Induced-moment ordering of ions with two singlet levels

1. Premises and conventions

Each site i of a periodic lattice carries one magnetic ion with integer total angular momentum J. Angular momenta are measured in units of ħ, so Jz is a pure number. The following premises are used.

(a) The crystal field leaves two levels, |0⟩ and |1⟩, in the state space of each ion. Both are non-degenerate, and |1⟩ lies an energy Δ > 0 above |0⟩.

(b) The ions are coupled through their z components. With energies Jᵢⱼ = Jⱼᵢ, the Hamiltonian is

H = Σᵢ Hcf(i) − ½ Σᵢ≠ⱼ Jᵢⱼ Jz(i) Jz(j).   (1)

The factor ½ compensates for each pair being counted twice. The sum J₀ = Σⱼ≠ᵢ Jᵢⱼ is the same for every site and positive.

(c) No external field acts, correlations between fluctuations on different sites are dropped, and the thermal average m = ⟨Jz⟩ is the same on all sites.

The crystal-field Hamiltonian is invariant under time reversal Θ, while Θ Jz Θ⁻¹ = −Jz. A non-degenerate level |n⟩ must be carried into itself up to a phase. Since Θ is antiunitary and ⟨n|Jz|n⟩ is real, this gives ⟨n|Jz|n⟩ = −⟨n|Jz|n⟩, hence

⟨0|Jz|0⟩ = ⟨1|Jz|1⟩ = 0.   (2)

Neither singlet has a moment of its own. What remains is the off-diagonal element

α = ⟨0|Jz|1⟩,

which is made real and non-negative by the choice of phase of |1⟩. It is taken to be non-zero.

2. The molecular field

Write Jz(i) = m + δᵢ, where δᵢ has zero average. Then

Jz(i) Jz(j) = m Jz(i) + m Jz(j) − m² + δᵢδⱼ.

Premise (c) drops the last term. Inserting the others in (1) and summing over j gives, for N ions,

H → Σᵢ [Hcf(i) − J₀m Jz(i)] + N J₀m²/2.   (3)

Each ion thus sees the molecular field J₀m, an energy that multiplies Jz. The constant term does not affect thermal averages at fixed m, but it is needed when free energies at different m are compared.

3. One ion in a given field

Let y be the field, so that the ion has the Hamiltonian Hcf − y Jz. Energies are counted from the midpoint of the two crystal-field levels. In the basis |0⟩, |1⟩ the Hamiltonian is the matrix

( −Δ/2   −αy )
( −αy    +Δ/2 ).

Its trace is zero and its determinant is −(Δ²/4 + α²y²). The eigenvalues are therefore

E∓ = ∓ε/2, with ε = √(Δ² + 4α²y²).   (4)

By the Hellmann–Feynman theorem the expectation value of Jz in an eigenstate is −∂E/∂y. Since ∂ε/∂y = 4α²y/ε, the lower state has ⟨Jz⟩ = +2α²y/ε and the upper state has ⟨Jz⟩ = −2α²y/ε. The field creates these moments by mixing the singlets.

The Boltzmann populations of the lower and upper states differ by tanh(ε/2kT), where k is the Boltzmann constant. The thermal average is

⟨Jz⟩ = (2α²y/ε) tanh(ε/2kT).   (5)

For y → 0 the ratio ⟨Jz⟩/y tends to the single-ion susceptibility

χ₀(T) = (2α²/Δ) tanh(Δ/2kT).   (6)

4. Self-consistency and free energy

Setting y = J₀m and ⟨Jz⟩ = m in (5) gives

m = m (2α²J₀/ε) tanh(ε/2kT), with ε = √(Δ² + 4α²J₀²m²).   (7)

Define the dimensionless coupling

ξ = 2α²J₀/Δ.   (8)

Equation (7) has the solution m = 0, and any solution with m ≠ 0 obeys

(ξΔ/ε) tanh(ε/2kT) = 1.   (9)

To decide between the solutions, consider the free energy per ion that belongs to (3). The partition function of one ion is 2 cosh(ε/2kT), so

f(m) = J₀m²/2 − kT ln[2 cosh(ε/2kT)].   (10)

Using dε/dm = 4α²J₀²m/ε, its derivative is

df/dm = J₀m [1 − (ξΔ/ε) tanh(ε/2kT)].   (11)

The stationary points of f are the solutions of (7). The equilibrium state is the solution with the lowest f. Because f is even in m, it suffices to study m ≥ 0.

The bracket in (11) contains tanh(x)/x with x = ε/2kT. For x > 0,

d/dx [tanh(x)/x] = [2x − sinh(2x)] / [2x² cosh²(x)] < 0,   (12)

since sinh(2x) > 2x. As m grows from zero, ε grows from Δ without bound. The product (ξΔ/ε) tanh(ε/2kT) therefore falls steadily from ξ tanh(Δ/2kT) to zero. Two cases follow.

Case 1: ξ tanh(Δ/2kT) ≤ 1. The bracket in (11) is positive for every m > 0. The free energy rises from m = 0, and the equilibrium state has no moment.

Case 2: ξ tanh(Δ/2kT) > 1. The bracket is negative at small m and changes sign once. The free energy falls from m = 0 to a single minimum at some m > 0 and rises beyond it. The equilibrium state is ordered, with a mirror state at −m.

5. Ordering condition and transition temperature

For T > 0 the hyperbolic tangent is smaller than 1. If ξ ≤ 1, case 1 holds at every such temperature. At T = 0 the bracket in (11) becomes 1 − ξΔ/ε, which is positive for m > 0 because then ε > Δ ≥ ξΔ. There is thus no order at any temperature when ξ ≤ 1.

If ξ > 1, tanh(Δ/2kT) decreases steadily from 1 to 0 as T rises from zero, and it passes 1/ξ once. Order is present below the temperature Tc fixed by

tanh(Δ/2kTc) = 1/ξ,   (13)

or, solved for Tc,

kTc = Δ / [2 artanh(1/ξ)].   (14)

The condition for order is therefore

ξ = 2α²J₀/Δ > 1.   (15)

In terms of (6), equation (13) reads J₀χ₀(Tc) = 1: at Tc the molecular field produced by a small moment is just sufficient to sustain that moment.

6. The ordered moment

At T = 0 and ξ > 1, the hyperbolic tangent in (9) equals 1, so ε = ξΔ. Squaring and inserting ε from (7) gives

Δ² + 4α²J₀²m² = ξ²Δ².

By (8), 2αJ₀ = ξΔ/α. Hence ξ²m²/α² = ξ² − 1, and the positive solution is

m(0) = α √(1 − 1/ξ²).   (16)

The ordered moment at T = 0 is thus smaller than α, and it tends to zero as ξ → 1 from above.

At finite temperature let u = ε/Δ. The same substitution turns (7) and (9) into

u = ξ tanh(uΔ/2kT), m(T) = (α/ξ) √(u² − 1).   (17)

The first relation can be solved for the temperature:

2kT/Δ = u / artanh(u/ξ), 1 < u < ξ.   (18)

With x = artanh(u/ξ), the right-hand side is ξ tanh(x)/x, which by (12) decreases as x, and with it u, increases. It tends to 2kTc/Δ for u → 1 and to zero for u → ξ. The moment therefore falls continuously from (16) at T = 0 to zero at Tc, and the transition is continuous.

7. Two singlets of an ion with J = 4

The matrix element α follows from the crystal-field states. Let the site have a fourfold axis along z and a twofold axis perpendicular to it, and let J = 4. A quarter turn about z multiplies |M⟩ by exp(−iπM/2), so the crystal field couples states whose M differ by multiples of 4. The states M = 4, 0, −4 form one closed set.

A half turn about the perpendicular axis, taken as x, exchanges |M⟩ and |−M⟩ with factor exp(−4πi) = 1. Even and odd combinations in this set therefore do not mix. There is one odd combination,

|1⟩ = (|4⟩ − |−4⟩)/√2,   (19)

and there are two even ones, (|4⟩ + |−4⟩)/√2 and |M=0⟩. Time reversal leaves both even states unchanged, so the crystal field mixes them with real coefficients. Taking one of the two mixtures as the ground state,

|0⟩ = cos θ (|4⟩ + |−4⟩)/√2 + sin θ |M=0⟩, −π/2 < θ < π/2.   (20)

Applying Jz to (19) gives 4(|4⟩ + |−4⟩)/√2, and the overlap with (20) is

α = 4 cos θ.   (21)

The operators Jx and Jy change M by ±1. They have no matrix elements within the set M = 4, 0, −4, and hence none between or within the two singlets. An isotropic coupling −½ Σᵢ≠ⱼ Jᵢⱼ **J**(i)·**J**(j), restricted to these two states on every site, therefore reduces to the Ising form in (1).

8. Numerical illustration: a model of the PrRu₂Si₂ kind

Consider a model Ising ferromagnet of the PrRu₂Si₂ kind. Its praseodymium ion is assumed to have the configuration 4f², the site symmetry of section 7 and the singlets (19) and (20) as its two levels. Hund's rules give S = 1, L = 5 and J = 4. The Landé formula, with spin g-factor 2, gives

g = 1 + [J(J+1) + S(S+1) − L(L+1)] / [2J(J+1)] = 4/5.

The assumed parameters are a splitting Δ = 2 meV, a mixing angle θ = 0.35 rad and a coupling J₀ = 0.1 meV. The results below belong to this model.

Equation (21) gives α = 3.76. By (15), order requires J₀ to exceed Δ/2α² = 0.0708 meV, which the assumed coupling does. From (8), ξ = 1.41, and (14) gives

Tc = 13.1 K.

At T = 0, equation (16) gives m(0) = 2.65. The ordered magnetic moment has magnitude gμB m(0), where μB is the Bohr magneton, and amounts to 2.12 μB per ion. The two levels are then separated by ξΔ = 2.82 meV instead of Δ.

At 10 K, which lies below Tc, the first relation in (17) has the solution u = 1.27. The second gives m = 2.09, corresponding to a moment of 1.67 μB per ion.

Solving (17) at each temperature gives the ordered moment m(T), plotted here for the model's coupling J₀ = 0.1 meV and for a weaker and a stronger one, with Δ = 2 meV and θ = 0.35 rad held fixed. Each curve falls continuously to zero at its own Tc. A coupling closer to the threshold Δ/2α² lowers both Tc and the moment at low temperature.

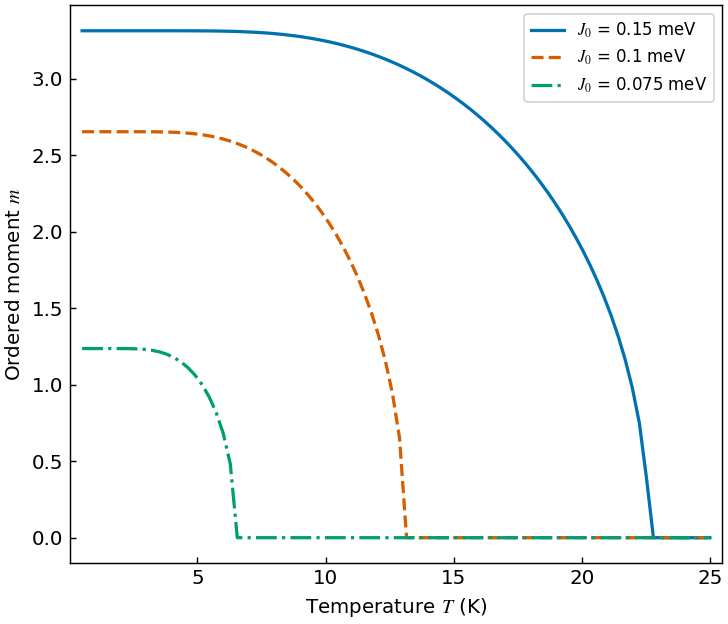

